\section{Mass ratio and collision diameter from the persistence of direction}

\subsection*{The problem}

A trajectory calculation follows Si atoms sputtered into Kr. Its output survives, but the mass ratio and the collision diameter that were entered have been lost. The task is to recover both and to decide whether the masses were those of Si and Kr.

The model has four premises. Atoms collide as smooth, elastic hard spheres. Every Kr atom is at rest before it is struck. Collisions are binary and independent. The gas is uniform and unbounded. Its number density is $n=p/(k_{\mathrm B}T)$ with $p=1$ Pa and $T=300$ K; the temperature enters through $n$ alone. Let $m$ be the mass of the sputtered atom, $M$ that of a gas atom, $\mu=m/M$, and $d$ the distance between centres at contact.

The following data were made for this exercise and rounded to steps of $\Delta=0.01$ mm. They are means over $N=40000$ independent trajectories:
\begin{itemize}
\item length of the flight before the first collision: $\bar\ell=9.21$ mm;
\item projection of the second flight on the initial direction: $\bar h=2.07$ mm.
\end{itemize}
Find $\mu$ and $d$ with their standard errors. Find also the mean displacement along the initial direction, summed over all flights.

\subsection*{Mean cosine of one deflection}

For impact parameter $b$, the deflection $\chi$ in the centre-of-mass frame obeys $b=d\cos(\chi/2)$. Hence $x=\cos\chi=2b^2/d^2-1$. Uniform illumination of the collision disc makes $b^2$ uniform on $[0,d^2]$, so $x$ is uniform on $[-1,1]$.

In units of the initial speed, the centre of mass moves at $\mu/(1+\mu)$, and the sputtered atom moves relative to it at $1/(1+\mu)$. Adding the two velocities after the collision gives the laboratory deflection $\theta$:
\begin{equation}
\cos\theta=\frac{\mu+x}{s},\qquad s=\sqrt{1+\mu^2+2\mu x}.
\label{eq:lab}
\end{equation}
With $\mathrm dx=s\,\mathrm ds/\mu$ and $\mu+x=(s^2-1+\mu^2)/(2\mu)$, the mean is
\begin{equation}
C(\mu)=\frac12\int_{-1}^{1}\cos\theta\,\mathrm dx
=\frac{1}{4\mu^2}\int_{|1-\mu|}^{1+\mu}(s^2-1+\mu^2)\,\mathrm ds .
\end{equation}
The lower limit separates two branches:
\begin{equation}
C(\mu)=
\begin{cases}
\dfrac{2\mu}{3}, & \mu\le 1,\\[2ex]
1-\dfrac{1}{3\mu^2}, & \mu\ge 1.
\end{cases}
\label{eq:C}
\end{equation}
Both give $2/3$ at $\mu=1$, and $C$ increases on each branch. A mean cosine between 0 and 1 therefore determines one mass ratio, and a value below $2/3$ belongs to a light projectile.

\subsection*{Inversion}

For targets at rest and cross-section $\pi d^2$, flight lengths are exponentially distributed with mean $\lambda=1/(n\pi d^2)$. This mean does not depend on speed, so the length of the second flight is independent of $\theta$. The expected data are thus $\lambda$ and $\lambda C$. Equating them to the sample means gives
\begin{equation}
\bar c=\frac{\bar h}{\bar\ell}=0.225,\qquad
d=\frac{1}{\sqrt{\pi n\bar\ell}} .
\end{equation}
Since $\bar c<2/3$, the first branch of \eqref{eq:C} applies:
\begin{equation}
\mu=\frac{3\bar h}{2\bar\ell}=0.337.
\label{eq:mu}
\end{equation}

The mean cosine from the data, $\bar c=0.225$, is compared with the hard-sphere result $C(\mu)$ on both sides of $\mu=1$. The level $\bar c$ meets the curve only once, at $\mu=0.337$, on the straight branch for light projectiles. Beyond equal masses the curve bends over and stays well above the data.

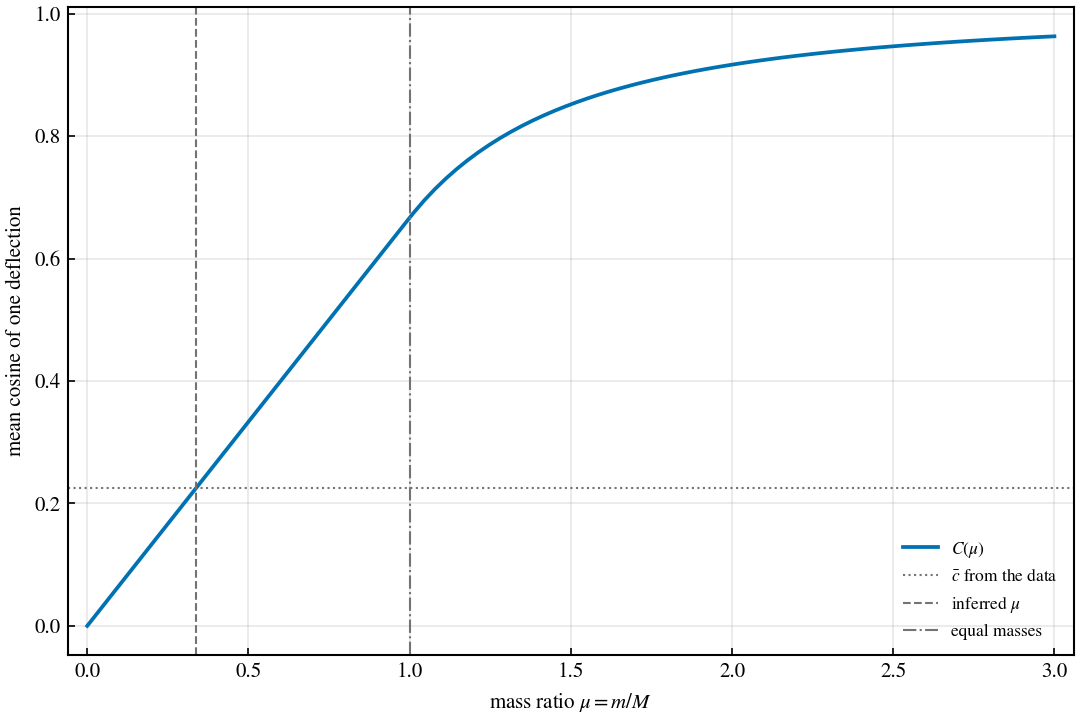

\subsection*{Errors of the two means}

An exponential length has standard deviation $\lambda$. Replacing $\lambda$ by its estimate gives the standard error
\begin{equation}
s_\ell=\frac{\bar\ell}{\sqrt N}=0.046\ \mathrm{mm}.
\end{equation}
The projection of the second flight is a product of two independent variables, a length and a cosine. The mean square length is $2\lambda^2$, so the variance of the projection is $\lambda^2(2Q-C^2)$, where $Q=\langle\cos^2\theta\rangle$. The substitution used above gives, for $\mu<1$,
\begin{align}
Q&=\frac{1}{8\mu^3}\int_{1-\mu}^{1+\mu}\frac{(s^2-1+\mu^2)^2}{s}\,\mathrm ds\nonumber\\
&=\frac{1}{8\mu^3}\left[6\mu^3-2\mu+(1-\mu^2)^2\ln\frac{1+\mu}{1-\mu}\right].
\end{align}
At the inferred $\mu$, $Q=0.349$ and
\begin{equation}
s_h=\bar\ell\,\sqrt{\frac{2Q-\bar c^{\,2}}{N}}=0.037\ \mathrm{mm}.
\end{equation}
The first flight length is independent of the second flight and of the deflection. The sampling errors of $\bar\ell$ and $\bar h$ are therefore uncorrelated.

\subsection*{Errors of the parameters}

To first order in the data errors,
\begin{equation}
\frac{\delta\mu}{\mu}=\frac{\delta\bar h}{\bar h}-\frac{\delta\bar\ell}{\bar\ell},
\qquad
\frac{\delta d}{d}=-\frac12\frac{\delta\bar\ell}{\bar\ell}.
\end{equation}
Squaring and averaging gives
\begin{equation}
\frac{s_\mu}{\mu}=\sqrt{\left(\frac{s_h}{\bar h}\right)^2+\left(\frac{s_\ell}{\bar\ell}\right)^2},
\qquad
\frac{s_d}{d}=\frac{s_\ell}{2\bar\ell}.
\end{equation}
The shared datum $\bar\ell$ correlates the two results. Their correlation coefficient is
\begin{equation}
\rho_{\mu d}=\frac{s_\ell/\bar\ell}{\sqrt{(s_h/\bar h)^2+(s_\ell/\bar\ell)^2}}=0.27.
\end{equation}
It is positive because an overestimate of $\bar\ell$ lowers both $\mu$ and $d$.

Rounding moves each datum by at most $\Delta/2$. For a result $f(\bar\ell,\bar h)$ the first-order bound on the resulting shift is
\begin{equation}
|\delta f|_{\mathrm{round}}\le\frac{\Delta}{2}
\left(\left|\frac{\partial f}{\partial\bar\ell}\right|+\left|\frac{\partial f}{\partial\bar h}\right|\right).
\label{eq:round}
\end{equation}

\subsection*{Displacement over all flights}

Let successive deflections be $\theta_1$ and $\theta_2$, with azimuth $\varphi$ between their planes. The cosine between the first and last directions is $\cos\theta_1\cos\theta_2-\sin\theta_1\sin\theta_2\cos\varphi$. Since $\varphi$ is uniform, the second term averages to zero. The deflection law contains no speed, so the deflections are independent and identically distributed. After $k$ collisions the mean cosine to the initial direction is $C^k$. For $\mu<1$ the atom keeps a nonzero speed in every collision, because $s\ge1-\mu$. Summing the mean projections of all flights gives
\begin{equation}
\Lambda=\lambda\sum_{k=0}^{\infty}C^k=\frac{\lambda}{1-C}
\quad\longrightarrow\quad
\Lambda=\frac{\bar\ell^{\,2}}{\bar\ell-\bar h},
\end{equation}
where the last form is the estimate from the data. Its derivatives with respect to $\bar\ell$ and $\bar h$ are $(1-2\bar c)/(1-\bar c)^2$ and $1/(1-\bar c)^2$, so
\begin{equation}
s_\Lambda=\frac{\sqrt{(1-2\bar c)^2s_\ell^2+s_h^2}}{(1-\bar c)^2}.
\end{equation}
Propagation from $\bar\ell$ and $\bar c$ instead must include their covariance, $-\bar c\,s_\ell^2/\bar\ell$. Omitting it would raise the standard error from 0.075 mm to 0.087 mm.

\subsection*{Results}

The fraction $B$ of atoms sent into the backward hemisphere by the first collision also follows from $\mu$. By \eqref{eq:lab}, $\cos\theta<0$ means $x<-\mu$, which has probability $B=(1-\mu)/2$. Its error is $s_B=s_\mu/2$.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Value & Standard error & Rounding bound \\
\hline
$\mu$ & 0.3371 & 0.0063 & 0.0010 \\
$d$ (nm) & 0.3784 & 0.0009 & 0.0001 \\
$\Lambda$ (mm) & 11.88 & 0.07 & 0.01 \\
$B$ & 0.3314 & 0.0031 & 0.0005 \\
\hline
\end{tabular}
\end{center}

The value of $\bar c$ lies more than ten of its standard errors below $2/3$, so sampling error at that level does not change the branch. With $m_{\mathrm{Si}}=28.085$ amu and $m_{\mathrm{Kr}}=83.798$ amu, the expected mass ratio is 0.3352. The inferred ratio differs from it by less than one standard error. The output is therefore consistent with Si projectiles in Kr. The diameter $d$ is a parameter of the hard-sphere model, inferred from the exercise data.